# Single exchange in a triplet donor pair

I take two shallow donors in a model semiconductor, one electron each, with hydrogenic monomers. Assumed parameters: isotropic effective mass $m_*$ = 0.25 $m_e$, relative permittivity $\varepsilon_r$ = 12, separation $d$ = 7.5 nm. Lengths are in $a_*=4\pi\varepsilon_0\varepsilon_r\hbar^2/(m_*e^2)$ = 2.54 nm and energies in $E_*=\hbar^2/(m_*a_*^2)$ = 47.2 meV, so $\rho=d/a_*$ = 2.95.

The normalised real 1s orbitals $a,b$ are monomer eigenfunctions. $P$ swaps the electrons' coordinates, $\langle\cdot\rangle$ is taken over $a(1)b(2)$, and
$$V=\frac1\rho+\frac1{r_{12}}-\frac1{r_{1B}}-\frac1{r_{2A}}.$$
With $S=\langle a|b\rangle$, $J=\langle V\rangle$, $K=\langle VP\rangle$ and $\langle P\rangle=S^2$, the triplet has
$$E^{(1)}=\frac{\langle V(1-P)\rangle}{\langle 1-P\rangle}=\frac{J-K}{1-S^2},\qquad E_{\rm exch}=E^{(1)}-J.$$

The integrals are
$$S=e^{-\rho}\left(1+\rho+\tfrac{\rho^2}{3}\right),\quad J=e^{-2\rho}\left(\tfrac1\rho+\tfrac58-\tfrac{3\rho}4-\tfrac{\rho^2}6\right),$$
$$K=\frac{S^2}\rho-2S(1+\rho)e^{-\rho}+M,$$
$$M=\tfrac15e^{-2\rho}\left(\tfrac{25}8-\tfrac{23\rho}4-3\rho^2-\tfrac{\rho^3}3\right)+\tfrac{6}{5\rho}\left[S^2(\gamma+\ln\rho)+\bar S^2\,{\rm Ei}(-4\rho)-2S\bar S\,{\rm Ei}(-2\rho)\right],$$
where $\bar S=e^{\rho}(1-\rho+\rho^2/3)$, $\gamma$ is Euler's constant and ${\rm Ei}(-x)=-\int_x^\infty e^{-t}dt/t$.

## Attempt: wrong

I keep terms with at most one $P$. The numerator gives $J-K$, and I set the denominator to 1. Subtracting $J$ leaves

$$E_{\rm exch}^{\rm single}=-K\qquad\textbf{(wrong)}$$

This is 2.00 meV. Against the full $E_{\rm exch}$ = 2.24 meV, I conclude that single exchange falls short by 10.8 %. **That answer is wrong.**

## Symptom

I add a constant $c$ to $V$. Then $J\to J+c$, $K\to K+cS^2$ and $E^{(1)}\to E^{(1)}+c$, so $E_{\rm exch}$ stays put. My $-K$ becomes $-K-cS^2$, and $c=-K/S^2$ makes it vanish. An exchange energy cannot depend on the zero of $V$.

## Faulty line

The fault is setting the denominator to 1. It contains $\langle P\rangle$, which is also a single exchange. I dropped the product $\langle V\rangle\langle P\rangle$ and took $K$ alone for the exchange.

## Mended derivation

I tag each $P$ with $\lambda$:
$$E(\lambda)=\frac{J-\lambda K}{1-\lambda S^2},\qquad E_{\rm exch}^{\rm single}=E'(0)=-(K-JS^2).$$
The shift $c$ now cancels. Without truncation,
$$E_{\rm exch}=\frac{J-K}{1-S^2}-J=-\frac{K-JS^2}{1-S^2}.$$
For $0<S^2<1$ and $K\ne JS^2$, division gives
$$\frac{E_{\rm exch}^{\rm single}}{E_{\rm exch}}=1-S^2.$$
The relative error is exactly $-S^2$. Replacing $P$ by $-P$ gives the singlet, with relative error $+S^2$.

## Size for the donor pair

| Triplet exchange energy | meV | Shortfall / % |
|---|---|---|
| full | 2.24 | 0 |
| single exchange, $-(K-JS^2)$ | 1.95 | 12.8 |
| slip, $-K$ | 2.00 | 10.8 |

The slip adds $-JS^2$ = 0.0446 meV to the single-exchange energy. Here $J<0$, so this addition is positive and hides part of the true shortfall.

Both shortfalls shrink as the donors move apart, and the slip's stays below that of the correct single exchange over the whole range shown. The curves give the two shortfalls from the full triplet exchange energy against the separation $d$, with $m_*$ = 0.25 $m_e$ and $\varepsilon_r$ = 12 held fixed; the vertical line marks the pair at $d$ = 7.5 nm.

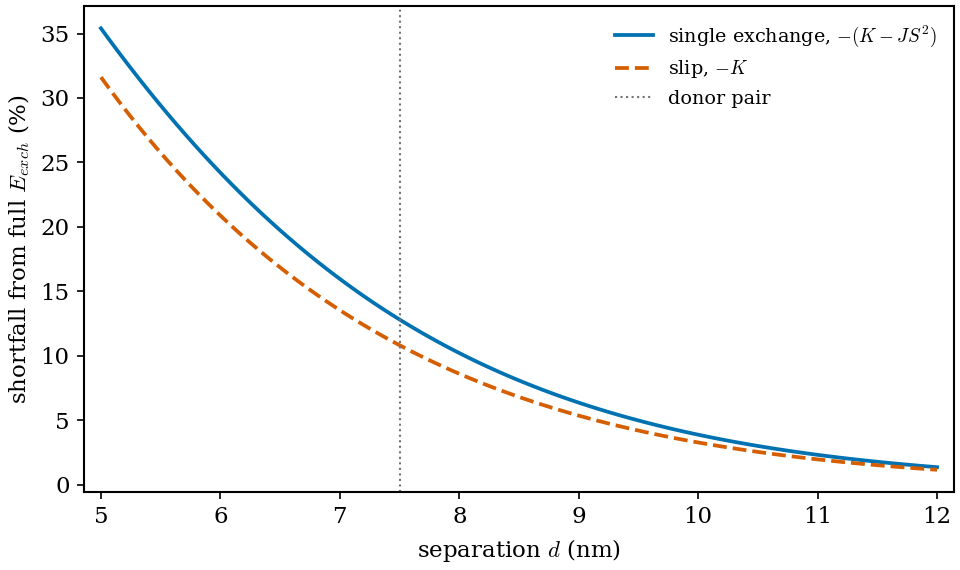

